# How many traps set the leakage spread of a storage node?

The leakage of a storage node is the sum of contributions from the traps in its depletion volume. The number of traps and their energies differ from cell to cell, so the leakage differs too. The problems below compute this spread for traps spread uniformly in energy, and express it as an effective number of identical traps.

**Premises and conventions.**

- Energies $E$ are electron energies. $E_i$ is the intrinsic level, $k$ is Boltzmann's constant, $q$ is the positive elementary charge, and $x=(E-E_i)/kT$.
- Carriers obey nondegenerate statistics. In equilibrium with Fermi level $E_F$, the densities are $n=n_i e^{(E_F-E_i)/kT}$ and $p=n_i e^{-(E_F-E_i)/kT}$.
- Each trap has one level with degeneracy factor 1 and the same capture coefficient $c$ for electrons and holes, independent of $E$. Traps act independently of each other.
- The depletion volume holds no free carriers, $n=p=0$, and emission coefficients keep their equilibrium values. Each generated electron–hole pair is separated and moves one charge $q$ through the node's junction.
- The number of traps in any energy interval is Poisson distributed, with mean $G$ per unit energy. $G$ counts the traps of the whole depletion volume of one cell, so its unit is an inverse energy.
- Averages and variances run over an ensemble of nominally equal cells. Each cell has its own fixed set of traps, and its leakage $I$ is the time average for that set.

## Problem 1. The generation rate of one trap

Find the steady rate $g(E)$ at which one trap at energy $E$ generates electron–hole pairs in the depletion volume.

**Solution.** Start with the emission coefficients. In equilibrium, detailed balance requires that electron emission from the trap equals electron capture. With the equilibrium occupancy $f_0=1/(1+e^{(E-E_F)/kT})$,

$$e_n f_0 = c\,n\,(1-f_0).$$

Since $(1-f_0)/f_0=e^{(E-E_F)/kT}$, inserting $n$ removes the Fermi level:

$$e_n = c\,n_i\,e^{(E-E_i)/kT}=c\,n_i\,e^{x}.$$

The same balance for holes, $e_p(1-f_0)=c\,p\,f_0$, gives

$$e_p=c\,n_i\,e^{-x}.$$

Now remove the free carriers. Capture stops, and two processes remain. A filled trap emits its electron to the conduction band at rate $e_n$. An empty trap emits a hole to the valence band at rate $e_p$, which fills it again. The occupancy $f$ obeys

$$\frac{df}{dt}=e_p(1-f)-e_n f .$$

In the steady state $f=e_p/(e_n+e_p)$. One electron emission and one hole emission make one pair, so the pair rate is

$$g=e_n f=\frac{e_n e_p}{e_n+e_p}=\frac{c\,n_i}{e^{x}+e^{-x}} .$$

With $g_0=c\,n_i/2$ this becomes

$$g(E)=\frac{g_0}{\cosh x}=g_0\,\mathrm{sech}\,x .$$

The trap carries the current $q\,g(E)$.

## Problem 2. Which energies count

Locate the maximum of $g(E)$ and its full width at half maximum. Evaluate the width at 300 K, and find the factor by which the rate drops for a trap 0.2 eV away from $E_i$.

**Solution.** The derivative is

$$\frac{dg}{dx}=-g_0\,\mathrm{sech}\,x\,\tanh x .$$

It is positive for $x<0$ and negative for $x>0$, so the maximum is $g_0$ at $E=E_i$. There the two emission coefficients are equal. Away from $E_i$ one of them shrinks exponentially, and this slower step limits the cycle.

Half the maximum requires $\cosh x=2$. Put $y=e^x$; then $y+1/y=4$, which has the solutions $y=2\pm\sqrt3$. Their logarithms are equal and opposite, so the full width is

$$\Delta E = 2kT\ln(2+\sqrt3).$$

At 300 K the thermal energy is $kT=$ 25.9 meV and the width is 68.1 meV. At a distance of 0.2 eV from $E_i$, the rate is $g/g_0=$ 8.73 × 10⁻⁴.

A trap's energy therefore acts as a weight on its current. Counting all traps equally would give a wrong measure of the spread, and the next problem supplies the correct bookkeeping.

## Problem 3. Statistics of a Poisson sum

Let the traps occupy the window from $E_i-W$ to $E_i+W$. Express the mean, the variance and the third central moment of the leakage $I$ by integrals over $g(E)$.

**Solution.** The trap number $N$ in the window is Poisson distributed with mean

$$M=2GW .$$

Given $N$, the trap energies are independent and uniform in the window. Write $i=q\,g(E)$ for the current of one such trap and $\langle\cdot\rangle$ for the average over its energy. The generating function of one trap current is $\varphi(s)=\langle e^{si}\rangle$. It is finite for every real $s$ because $0<i\le q g_0$.

For fixed $N$, independence gives the product $\varphi^N$. Averaging over $N$ yields

$$\overline{e^{sI}}=\sum_{N=0}^{\infty}e^{-M}\frac{M^N}{N!}\,\varphi(s)^N=e^{M[\varphi(s)-1]} .$$

The logarithm is the cumulant generating function:

$$\ln\overline{e^{sI}}=M\,[\varphi(s)-1] .$$

Its $r$-th derivative at $s=0$ is the $r$-th cumulant:

$$\kappa_r=M\langle i^r\rangle=G\int_{E_i-W}^{E_i+W}\left[q\,g(E)\right]^r dE .$$

The factor $1/(2W)$ of the uniform energy average has cancelled against $M=2GW$. The first three cumulants are the mean $\mu=\kappa_1$, the variance $\sigma^2=\kappa_2$ and the third central moment $\kappa_3$.

The variance contains $\langle i^2\rangle$, and not $\langle i^2\rangle-\langle i\rangle^2$. The difference $M\langle i\rangle^2$ comes from the fluctuating number of traps. It remains even if all traps have the same energy.

## Problem 4. Mean and variance for a finite window

Evaluate $\mu$ and $\sigma^2$ for the rate from Problem 1. Form $N_W=\mu^2/\sigma^2$ and check its value for a very narrow window.

**Solution.** Set $w=W/kT$ and substitute $dE=kT\,dx$. Two integrals are needed.

For the first, the derivative of $2\arctan e^x$ is $2e^x/(1+e^{2x})=\mathrm{sech}\,x$. Using $\arctan e^{-w}=\pi/2-\arctan e^{w}$,

$$A_1(w)=\int_{-w}^{w}\mathrm{sech}\,x\,dx=4\arctan e^{w}-\pi .$$

For the second, the derivative of $\tanh x$ is $\mathrm{sech}^2x$, so

$$A_2(w)=\int_{-w}^{w}\mathrm{sech}^2x\,dx=2\tanh w .$$

The mean and variance are

$$\mu=q g_0\,G kT\,A_1(w),\qquad \sigma^2=(q g_0)^2\,G kT\,A_2(w).$$

The squared mean contains $(GkT)^2$, while the variance contains one factor $GkT$. Their ratio is

$$N_W=\frac{\mu^2}{\sigma^2}=GkT\,\frac{(4\arctan e^{w}-\pi)^2}{2\tanh w}.$$

The rate scale $q g_0$ has cancelled, and with it the capture coefficient and the intrinsic density.

For $w\to0$, both integrands approach 1 and both integrals approach $2w$. Then $N_W\to 2w\,GkT=2GW$, the mean number of traps in the window. This is the required answer, since all traps then have the same rate.

For any $w$, the Cauchy–Schwarz inequality gives $A_1^2\le 2w\,A_2$, and hence

$$N_W\le 2GW .$$

Unequal trap rates lower the effective number below the mean number of traps present.

## Problem 5. The effective trap number

Let the window extend many $kT$ to both sides of $E_i$. Find the relative variance of the leakage, and construct the population of identical traps that has the same mean and variance. Check the limit for an assumed half-window $W=$ 0.5 eV at 300 K. Finally, find the shares of the mean and of the variance that come from traps within $kT$ of $E_i$.

**Solution.** For $w\to\infty$, $\arctan e^w\to\pi/2$ and $\tanh w\to1$. The integrals become $A_1=\pi$ and $A_2=2$, so

$$\mu=\pi\,q g_0\,GkT,\qquad \sigma^2=2\,(q g_0)^2\,GkT .$$

The relative variance is

$$\boxed{\frac{\sigma^2}{\mu^2}=\frac{2}{\pi^2\,GkT}}$$

Now consider identical traps, each carrying current $i_*$. Their number must vary from cell to cell, because a fixed number of identical traps would give no spread. Let it be Poisson distributed with mean $N_{\rm eff}$. By Problem 3 this population has mean $N_{\rm eff}i_*$ and variance $N_{\rm eff}i_*^2$. Matching both moments gives

$$i_*=\frac{\sigma^2}{\mu}=\frac{2}{\pi}\,q g_0,\qquad
\boxed{N_{\rm eff}=\frac{\mu^2}{\sigma^2}=\frac{\pi^2}{2}\,GkT}$$

$N_{\rm eff}$ is the mean of a Poisson distribution, so it need not be an integer and may lie below 1. One can read it as the mean number of traps in an energy strip of width $\pi^2kT/2$.

**Check of the limit.** From $A_1=\pi-4\arctan e^{-w}$, the leading correction at large $w$ is

$$\frac{N_W}{N_{\rm eff}}\simeq1-\frac{8}{\pi}\,e^{-w}.$$

The factor $1/\tanh w$ contributes at order $e^{-2w}$. For the assumed window, $w=$ 19.3, and the full formula of Problem 4 lies below the limit by a relative amount of 1.0 × 10⁻⁸. The wide-window result can therefore be used for this model.

The trap number divided by $GkT$ is plotted against the half-window $w=W/kT$, both for the effective number $N_W$ and for the mean number $2GW$ of traps present; in this scaling the curves hold for any $G$ and $T$. In a narrow window the two agree. As the window widens, $N_W$ levels off at $N_{\rm eff}$, while the number of traps present keeps growing.

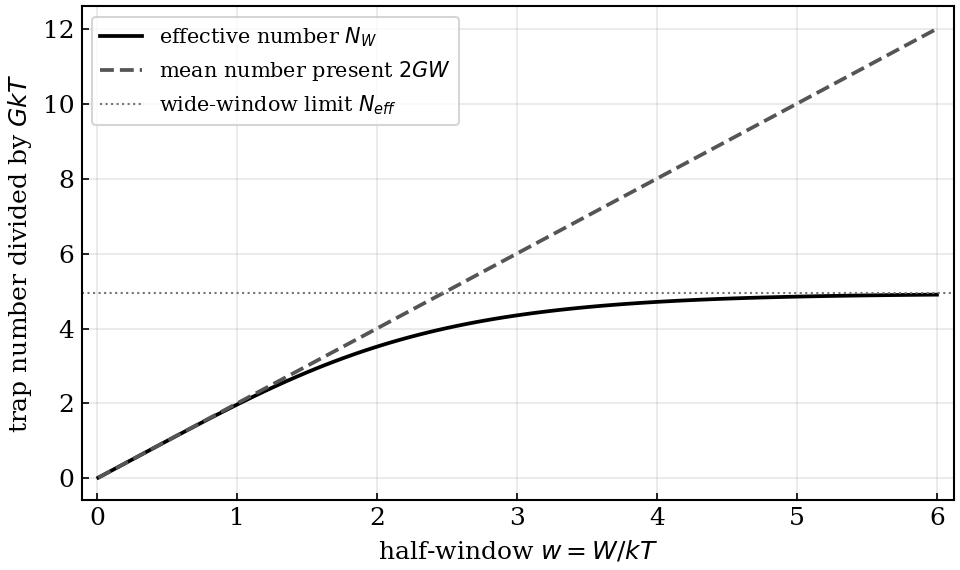

**Shares.** Traps with $|E-E_i|<kT$ contribute the fraction $A_1(1)/\pi$ of the mean and $A_2(1)/2=\tanh 1$ of the variance. These are 55.1 % and 76.2 %. The variance is more concentrated around $E_i$ than the mean, because it weights each trap by the square of its current.

## Problem 6. What the equivalence preserves

The identical traps reproduce the mean and the variance. Determine whether they also reproduce the skewness $\gamma=\kappa_3/\kappa_2^{3/2}$ and the probability that a cell has no trap at all.

**Solution.** The third cumulant needs the integral of $\mathrm{sech}^3x$. Differentiate a product:

$$\frac{d}{dx}(\mathrm{sech}\,x\tanh x)=\mathrm{sech}^3x-\mathrm{sech}\,x\tanh^2x=2\,\mathrm{sech}^3x-\mathrm{sech}\,x .$$

The last step used $\tanh^2x=1-\mathrm{sech}^2x$. The product on the left vanishes at $x\to\pm\infty$, so integration over all $x$ gives

$$\int_{-\infty}^{\infty}\mathrm{sech}^3x\,dx=\frac12\int_{-\infty}^{\infty}\mathrm{sech}\,x\,dx=\frac{\pi}{2}.$$

For the uniform trap energies the skewness is therefore

$$\gamma=\frac{(\pi/2)\,GkT}{(2\,GkT)^{3/2}}=\frac{\pi}{4\sqrt2\,\sqrt{GkT}} .$$

For the identical traps,

$$\gamma_*=\frac{N_{\rm eff}\,i_*^3}{(N_{\rm eff}\,i_*^2)^{3/2}}=\frac{1}{\sqrt{N_{\rm eff}}}=\frac{\sqrt2}{\pi\sqrt{GkT}} .$$

The ratio does not depend on $G$ or $T$:

$$\frac{\gamma}{\gamma_*}=\frac{\pi^2}{8}= 1.23 .$$

The real population is more skewed. Its strongest traps carry $q g_0$, which exceeds the common current $i_*=2q g_0/\pi$ of the substitutes.

The probabilities of an empty cell also differ. They are

$$P_0=e^{-2GW},\qquad P_{0*}=e^{-N_{\rm eff}} .$$

The first depends on the whole window, while the second depends on the thermal strip near $E_i$. The equivalence thus holds for the mean and the variance. A tail probability or a fraction of trap-free cells has to be computed from the full trap population.

## Problem 7. A scaled storage node

A scaled storage node has $G=$ 2 traps per eV in its depletion volume at 300 K. The half-window is the assumed $W=$ 0.5 eV of Problem 5. For the current scale, take an assumed product $c\,n_i=$ 100 s$^{-1}$ at this temperature.

1. Find the effective trap number and the relative spread of the leakage.
2. Find the mean leakage, its standard deviation and the current of one equivalent trap.
3. Compare the probabilities of an empty cell.
4. Find the trap density at which $N_{\rm eff}=1$, and the number of independent nodes whose summed leakage has a relative standard deviation of at most 10 %.
5. Find the relative spread at 360 K for the same $G$.

**Solution.**

**1. Effective number.** The dimensionless density is $GkT=$ 0.0517. It follows that

$$N_{\rm eff}=\frac{\pi^2}{2}\,GkT= 0.255,\qquad \frac{\sigma^2}{\mu^2}=\frac{1}{N_{\rm eff}}= 3.92.$$

The relative standard deviation is $\sigma/\mu=$ 1.98. The effective number is below 1, so the standard deviation exceeds the mean.

**2. Currents.** The peak pair rate of a trap is $g_0=c\,n_i/2=$ 50 s$^{-1}$. The formulas of Problem 5 give these model values:

| Quantity | Formula | Value (A) |
|---|---|---|
| Mean leakage $\mu$ | $\pi q g_0 GkT$ | 1.30 × 10⁻¹⁸ |
| Standard deviation $\sigma$ | $q g_0\sqrt{2GkT}$ | 2.58 × 10⁻¹⁸ |
| One equivalent trap $i_*$ | $2q g_0/\pi$ | 5.10 × 10⁻¹⁸ |

The mean is smaller than the current of a single equivalent trap, by the factor $N_{\rm eff}$. A change of the assumed $c\,n_i$ rescales all three currents together and leaves $N_{\rm eff}$ unchanged.

**3. Empty cells.** The window holds $2GW=$ 2 traps on average, more than $N_{\rm eff}$. The probability of a cell without any trap is $P_0=$ 0.135. The equivalent population would give $P_{0*}=$ 0.775. The difference consists largely of cells that do contain traps, but at energies where the factor $\mathrm{sech}\,x$ makes their current small. This is the limitation found in Problem 6: $N_{\rm eff}$ measures the variance and does not count the traps present.

**4. Density and averaging.** Setting $N_{\rm eff}=1$ gives

$$G_1=\frac{2}{\pi^2kT},$$

which is 7.84 per eV at 300 K. For $m$ independent nodes, the mean and the variance of the summed leakage both grow by the factor $m$. The relative variance is then $1/(mN_{\rm eff})$. A relative standard deviation of at most $r$ requires

$$m\ge\frac{1}{N_{\rm eff}\,r^2}.$$

For $r=$ 10 % the smallest integer is $m=$ 392.

**5. Temperature.** At fixed $G$, $N_{\rm eff}$ is proportional to $T$, and $\sigma/\mu$ is proportional to $T^{-1/2}$. At 360 K the effective number is 0.306 and the relative standard deviation is 1.81. The thermal strip around $E_i$ has widened, so more traps share the leakage. The temperature dependence of $c\,n_i$ changes the currents themselves, but it cancels in their relative spread.